# How do I get the Van Vleck susceptibility of a $t_{2g}^4$ ion between LS and jj coupling?

## Question

I am modelling the iridium in Ba₂YIrO₆ as independent Ir⁵⁺ ($5d^4$) ions in a cubic octahedral field, with all four electrons confined to the $t_{2g}$ orbitals. The assumed parameters of my model are a one-electron spin–orbit constant $\zeta$ = 0.40 eV and a Hund coupling $J_H$ = 0.25 eV, with a rotationally invariant Kanamori interaction. I take a spin $g$ factor of 2 and the orbital moment of pure $d$ orbitals.

LS coupling gives me a singlet with a triplet $\zeta/2$ above it. In jj coupling I get a filled $j=3/2$ shell with a gap of $3\zeta/2$. My ratio $\zeta/J_H$ = 1.6 lies between the two limits.

1. Is the ground state a $J=0$ singlet for every $\zeta/J_H$?
2. What is the gap to the triplet for my parameters?
3. What is the zero-temperature Van Vleck susceptibility, per ion and per mole, and what moment does it give in a field of 10 T?

## Answer

The ground state is a singlet for every ratio. The zero-field Hamiltonian splits into blocks no larger than $2\times2$, so the gap follows in closed form, and second-order perturbation theory in the field gives the susceptibility.

### Conventions

Angular momenta are in units of $\hbar$, and $\zeta>0$, $J_H>0$. In terms of the $d$ orbitals $|m\rangle$, the $t_{2g}$ space is spanned by $|{-1}\rangle$, $(|2\rangle-|{-2}\rangle)/\sqrt2$ and $-|1\rangle$. In this basis the projected orbital angular momentum equals $-\mathbf l$, where $\mathbf l$ is an effective angular momentum with $l=1$.

With $\mathbf L=\sum_i\mathbf l_i$, $\mathbf S=\sum_i\mathbf s_i$ and $\mathbf J=\mathbf L+\mathbf S$, the Hamiltonian in a field $B$ along $z$ is

$$H=H_K-\zeta\sum_i\mathbf l_i\cdot\mathbf s_i+\mu_B B\,M_z,\qquad \mathbf M=2\mathbf S-\mathbf L .$$

For $N$ electrons with intra-orbital repulsion $U$ and inter-orbital repulsion $U-2J_H$, the Kanamori interaction, including spin flip and pair hopping, is

$$H_K=(U-3J_H)\frac{N(N-1)}2+\frac52J_HN-2J_H\mathbf S^2-\frac{J_H}2\mathbf L^2 .$$

At fixed $N=4$ the first two terms are constants, so $U$ drops out of all excitation energies. At $B=0$ the Hamiltonian commutes with $\mathbf J$.

### Two holes instead of four electrons

Four electrons in six spin-orbitals are two holes, with 15 states. The Pauli principle allows the terms $^3P$, $^1D$ and $^1S$. Measured from $^3P$, their interaction energies are $0$, $2J_H$ and $5J_H$.

Define the hole states through time reversal. The time-odd operators $\mathbf L$ and $\mathbf S$ then keep their form, while the time-even spin–orbit term changes sign:

$$V=\zeta(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2)=\frac\zeta2\,\mathbf L\cdot\mathbf S+\frac\zeta2(\mathbf l_1-\mathbf l_2)\cdot(\mathbf s_1-\mathbf s_2).$$

The first part is $\lambda\,\mathbf L\cdot\mathbf S$ with $\lambda=\zeta/2$. It vanishes in the spin singlets and equals $\tfrac\zeta4[J(J+1)-4]$ in $^3P_J$, that is $-\zeta$, $-\zeta/2$ and $\zeta/2$ for $J=0,1,2$.

The second part is odd under exchange of the two spins. It therefore has no diagonal elements and connects the spin triplet to spin singlets of the same $J$: $^3P_0$ to $^1S_0$, and $^3P_2$ to $^1D_2$.

The two off-diagonal elements $v_J$ follow from the eigenvalues of $V$. A single hole has energy $-\zeta$ for $j=1/2$ and $\zeta/2$ for $j=3/2$, so the antisymmetric pairs are:

| $(j_1,j_2)$ | Eigenvalue of $V$ | Allowed $J$ |
|---|---|---|
| $(1/2,1/2)$ | $-2\zeta$ | 0 |
| $(1/2,3/2)$ | $-\zeta/2$ | 1, 2 |
| $(3/2,3/2)$ | $\zeta$ | 0, 2 |

Each $2\times2$ block of $V$ has one zero on its diagonal, so its determinant is $-v_J^2$. Equating this to the product of the eigenvalues gives $v_0^2=2\zeta^2$ and $v_2^2=\zeta^2/2$. The signs are a choice of phase. In the bases $(^3P_0,{}^1S_0)$, $^3P_1$ and $(^3P_2,{}^1D_2)$,

$$H_0=\begin{pmatrix}-\zeta&-\sqrt2\,\zeta\\-\sqrt2\,\zeta&5J_H\end{pmatrix},\qquad E_1=-\frac\zeta2,\qquad H_2=\begin{pmatrix}\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&2J_H\end{pmatrix}.$$

### Ground state and gap

The eigenvalues of the two blocks are

$$E_0^\pm=\frac{5J_H-\zeta\pm R}2,\qquad R=\sqrt{(5J_H+\zeta)^2+8\zeta^2},$$

$$E_2^\pm=J_H+\frac\zeta4\pm\sqrt{\left(J_H-\frac\zeta4\right)^2+\frac{\zeta^2}2}.$$

The triplet lies above the lower singlet by

$$\boxed{\Delta=E_1-E_0^-=\frac{R-5J_H}2}$$

which is positive because $R>5J_H$. The matrix $H_2-E_1$ has determinant $2J_H\zeta>0$ and a positive trace, so both quintets lie above the triplet. The upper singlet does too, since $E_0^+>5J_H$. **The ground state thus has $J=0$ for every $\zeta/J_H$, and the triplet is the first excited level.**

The ground state is

$$|0\rangle=\cos\theta\,|^3P_0\rangle+\sin\theta\,|^1S_0\rangle,\qquad \cos^2\theta=\frac12\left(1+\frac{5J_H+\zeta}{R}\right).$$

### Susceptibility

The operator $M_z$ annihilates $|^1S_0\rangle$, which has $L=S=0$. In the basis $|M_L,M_S\rangle$ of $^3P$,

$$|^3P_0\rangle=\frac{|1,-1\rangle-|0,0\rangle+|{-1},1\rangle}{\sqrt3},\qquad |^3P_1,0\rangle=\frac{|1,-1\rangle-|{-1},1\rangle}{\sqrt2}.$$

Applying $M_z=2S_z-L_z$ multiplies the three components of $|^3P_0\rangle$ by $-3$, $0$ and $3$. Hence

$$M_z|0\rangle=-\sqrt6\,\cos\theta\;|^3P_1,0\rangle .$$

There is no first-order Zeeman shift, and the second-order sum has a single term:

$$E(B)=E_0^--\frac{6\cos^2\theta\,\mu_B^2B^2}{\Delta}+\dots$$

Define the susceptibility per ion by $m=\chi B$, with $m=-\partial E/\partial B$ and $B\to0$. At zero temperature,

$$\boxed{\chi=\frac{12\mu_B^2\cos^2\theta}{\Delta}=\frac{12\mu_B^2\,(R+5J_H+\zeta)}{R\,(R-5J_H)}}$$

The SI molar susceptibility of independent ions is $\chi_{\rm mol}=\mu_0N_A\chi$.

### From LS to jj coupling

Put $y=5J_H/\zeta$ and $r=R/\zeta=\sqrt{(y+1)^2+8}$, so that $\Delta/\zeta=(r-y)/2$.

- **LS limit, $y\to\infty$.** The $^3P$ levels lie at $0$, $\lambda$ and $3\lambda$ above the ground state. Then $\Delta=\zeta/2$, $\cos^2\theta=1$ and $\chi=24\mu_B^2/\zeta$.
- **jj limit, $y\to0$.** Here $r=3$, and the lower quintet merges with the triplet. Then $\Delta=3\zeta/2$, $\cos^2\theta=2/3$ and $\chi=16\mu_B^2/(3\zeta)$.

Between the limits,

$$\frac{d(\Delta/\zeta)}{dy}=-\sin^2\theta<0,\qquad \frac{d\cos^2\theta}{dy}=\frac4{r^3}>0 .$$

As $\zeta/J_H$ increases, $y$ decreases. So $\Delta/\zeta$ grows monotonically from $1/2$ to $3/2$, and $\chi\zeta/\mu_B^2$ falls monotonically from $24$ to $16/3$.

Where between the two limits does the susceptibility make this drop? The plot shows the zero-temperature $\chi\zeta/\mu_B^2$, which depends only on $\zeta/J_H$, against that ratio on a logarithmic axis, with the LS and jj values as horizontal lines. Your ratio of 1.6 lies on the steep part of the crossover, where $\chi\zeta/\mu_B^2$ = 11.7 is far from both limits.

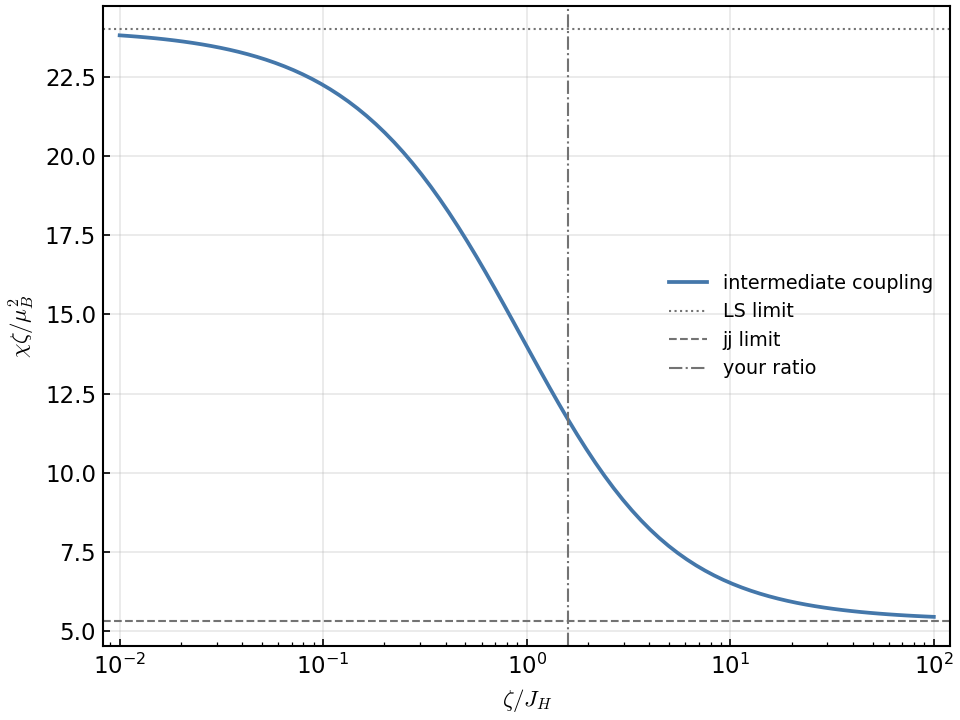

### Your numbers

With $5J_H$ = 1.25 eV and $5J_H+\zeta$ = 1.65 eV, the square root is $R$ = 2.001 eV. Therefore

$$\Delta=\tfrac12\left(2.001\ \text{eV}-1.250\ \text{eV}\right)=375\ \text{meV},$$

$$\cos^2\theta=\frac12\left(1+\frac{1.650\ \text{eV}}{2.001\ \text{eV}}\right)=0.912.$$

The quintets lie 0.605 eV and 1.25 eV above the ground state, and the upper singlet lies 2.00 eV above it. The susceptibility per ion is

$$\chi=\frac{12\times0.912\;\mu_B^2}{0.375\ \text{eV}}=29.2\ \mu_B^2/\text{eV},$$

and the molar value is $\chi_{\rm mol}$ = 1.19 × 10⁻⁸ m³/mol. At 10 T the Zeeman energy is $\mu_BB$ = 0.579 meV, and the linear-response moment is $m=\chi B$ = 0.0169 $\mu_B$ per ion.

At the same $\zeta$, the three formulas compare as follows:

| | LS limit | Intermediate coupling | jj limit |
|---|---|---|---|
| $\Delta$ (meV) | 200 | 375 | 600 |
| $\cos^2\theta$ | 1 | 0.912 | 2/3 |
| $\chi$ ($\mu_B^2$/eV) | 60 | 29.2 | 13.3 |

The jj formula is too small by a factor of 2.19, and the LS formula is too large by a factor of 2.06. The latter is the product of 1.88 from the gap and 1.10 from the matrix element, so the gap supplies most of it. Expanding in $\zeta/J_H$ gives

$$\Delta=\frac\zeta2\left(1+\frac{4\zeta}{5J_H}+\dots\right),\qquad \cos^2\theta=1-\frac{2\zeta^2}{25J_H^2}+\dots$$

The relative change of the gap is of first order, while that of the $^3P_0$ weight is of second order. Mixing with $^1S_0$ pushes the ground state down and leaves the triplet, which has no partner, in place. For your model ion this roughly halves the LS susceptibility, although the ground state is still 91% $^3P_0$.